Dear colleague,

The steady self-interstitial excess left by your antimony--vacancy clustering follows from one balance. Clusters form at a uniform, constant rate $G$ per volume in $0<x<L$, where $x$ is the depth below the surface, and each ejects one self-interstitial. Let $u=C_I-C_I^*$ be the excess over the uniform equilibrium concentration and $D$ the constant interstitial diffusivity. No flux crosses $x=L$.

\textbf{The ideal case.} At steady state, all interstitials produced between $x$ and $L$ must flow towards the surface through the plane at $x$, so $D\,u'(x)=G(L-x)$. An ideal surface sink sets $u(0)=0$, and integration gives
\begin{equation}
u(x)=\frac{G}{D}\left(Lx-\frac{x^2}{2}\right),\qquad u(L)=\frac{GL^2}{2D}.
\label{ideal}
\end{equation}
The slope is positive for $x<L$, so the maximum lies at $x=L$.

\textbf{Dimensional analysis.} Now let the surface absorb at a finite velocity $k$, so that $Du'(0)=k\,u(0)$. Let the bulk remove excess at the rate $u/\tau$, and let clustering start at $t=0$ with $u=0$. Counting number, length and time as independent dimensions, the peak excess must have the form
\begin{equation}
u(L)=\frac{GL^2}{D}\,f(h,p,\theta),\quad h=\frac{kL}{D},\quad p=\frac{L}{\sqrt{D\tau}},\quad \theta=\frac{Dt}{L^2}.
\end{equation}
The equations are linear, so $G$ sets the scale and has no crossover. Equation \eqref{ideal} is the corner $h\to\infty$, $p\to0$, $\theta\to\infty$, where $f=1/2$.

\textbf{Steady state.} Solving $Du''-u/\tau+G=0$ with the two boundary conditions gives, at $x=L$,
\begin{equation}
f=\frac{1}{p^2}\left[1-\frac{1}{\cosh p+(p/h)\sinh p}\right].
\label{full}
\end{equation}
For small $p$ at fixed $h$, the denominator is $1+ap^2+bp^4+\dots$, with $a=1/2+1/h$ and $b=1/24+1/(6h)$. Hence
\begin{equation}
f=\frac12+\frac1h-\left(\frac{5}{24}+\frac{5}{6h}+\frac{1}{h^2}\right)p^2+\dots
\label{smallp}
\end{equation}

\emph{Surface.} At $p=0$, a fast surface gives $f=\frac12(1+2/h)$ and a slow one gives $f=\frac1h(1+h/2)$. The leading terms cross at $h=2$. On the slow side $u(L)\simeq GL/k$, which is the total outflow $GL$ divided by the surface velocity.

\emph{Bulk loss.} For large $p$ at fixed $p/h$, both hyperbolic functions tend to $e^p/2$, and
\begin{equation}
f\simeq\frac{1}{p^2}\left[1-\frac{2e^{-p}}{1+p/h}\right].
\end{equation}
The peak then tends to $G\tau$, independent of $L$. With an ideal surface, the leading terms $1/2$ and $1/p^2$ cross at $p=\sqrt2$.

\textbf{Time.} Take $h\to\infty$ and $p=0$. The Laplace transform of $f$ in $\theta$ is $(1-\operatorname{sech}\sqrt s)/s^2$. At early times $\operatorname{sech}\sqrt s\simeq2e^{-\sqrt s}$; at late times the pole at $s=-\pi^2/4$ gives the slowest decay. Inversion yields
\begin{equation}
f\simeq\begin{cases}
\theta-\dfrac{16}{\sqrt\pi}\,\theta^{5/2}e^{-1/(4\theta)}, & \theta\ll1,\\
\dfrac12-\dfrac{16}{\pi^3}\,e^{-\pi^2\theta/4}, & \theta\gg1.
\end{cases}
\end{equation}
Early on, $u(L)\simeq Gt$: the deep edge has not yet felt the surface. The leading terms cross at $\theta=1/2$, or $t=L^2/(2D)$.

\textbf{Your layer.} For $L=$ 150 nm at 800 $^\circ$C, I treat a model silicon layer with these assumed coefficients at that temperature:

\begin{tabular}{ll}
$G$ & 10¹⁷ cm$^{-3}$\,s$^{-1}$\\
$D$ & 10⁻⁷ cm$^2$\,s$^{-1}$\\
$k$ & 0.1 cm\,s$^{-1}$\\
$\tau$ & 0.1 s
\end{tabular}

The ideal formula \eqref{ideal} gives a peak excess of 1.12 × 10¹⁴ cm$^{-3}$. The groups are $h=$ 15 and $p=$ 0.150, for which \eqref{full} gives 1.26 × 10¹⁴ cm$^{-3}$, or 1.12 times the ideal value. Surface resistance alone would give a factor of 1.13; bulk loss lowers it slightly. With an ideal surface and no bulk loss, the crossover to steady state comes at 0.00112 s.

\textbf{A thickness test.} Hold $G$, $D$, $k$ and $\tau$ fixed and vary $L$. If $D/k\ll\sqrt{D\tau}$, the steady peak passes through three laws:
\begin{equation}
u(L)\simeq\frac{GL}{k},\qquad \frac{GL^2}{2D},\qquad G\tau .
\end{equation}
Neighbouring laws meet at $L=2D/k$ and $L=\sqrt{2D\tau}$, which are 20 nm and 1410 nm in this model. Your layer lies between them. Differentiating \eqref{full} there gives a local exponent $d\ln u(L)/d\ln L=$ 1.86, between the surface-limited value 1 and the diffusion-limited value 2. A thinner layer moves the exponent towards 1, while a layer much thicker than the second crossover moves it towards 0.

Varying $L$ in the steady solution \eqref{full} takes the peak through the three laws, plotted here with $G$, $D$, $k$ and $\tau$ fixed at the values assumed for your layer. The full curve runs from $GL/k$ through $GL^2/(2D)$ to the plateau $G\tau$. It lies above both neighbouring laws where the first two meet, at 20 nm, and below both where the last two meet, at 1410 nm.

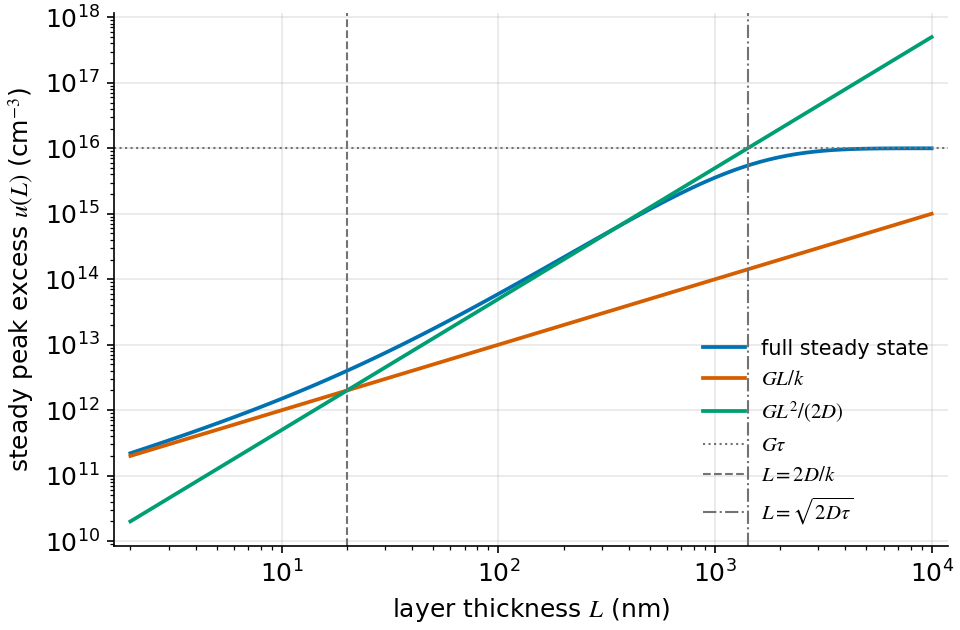

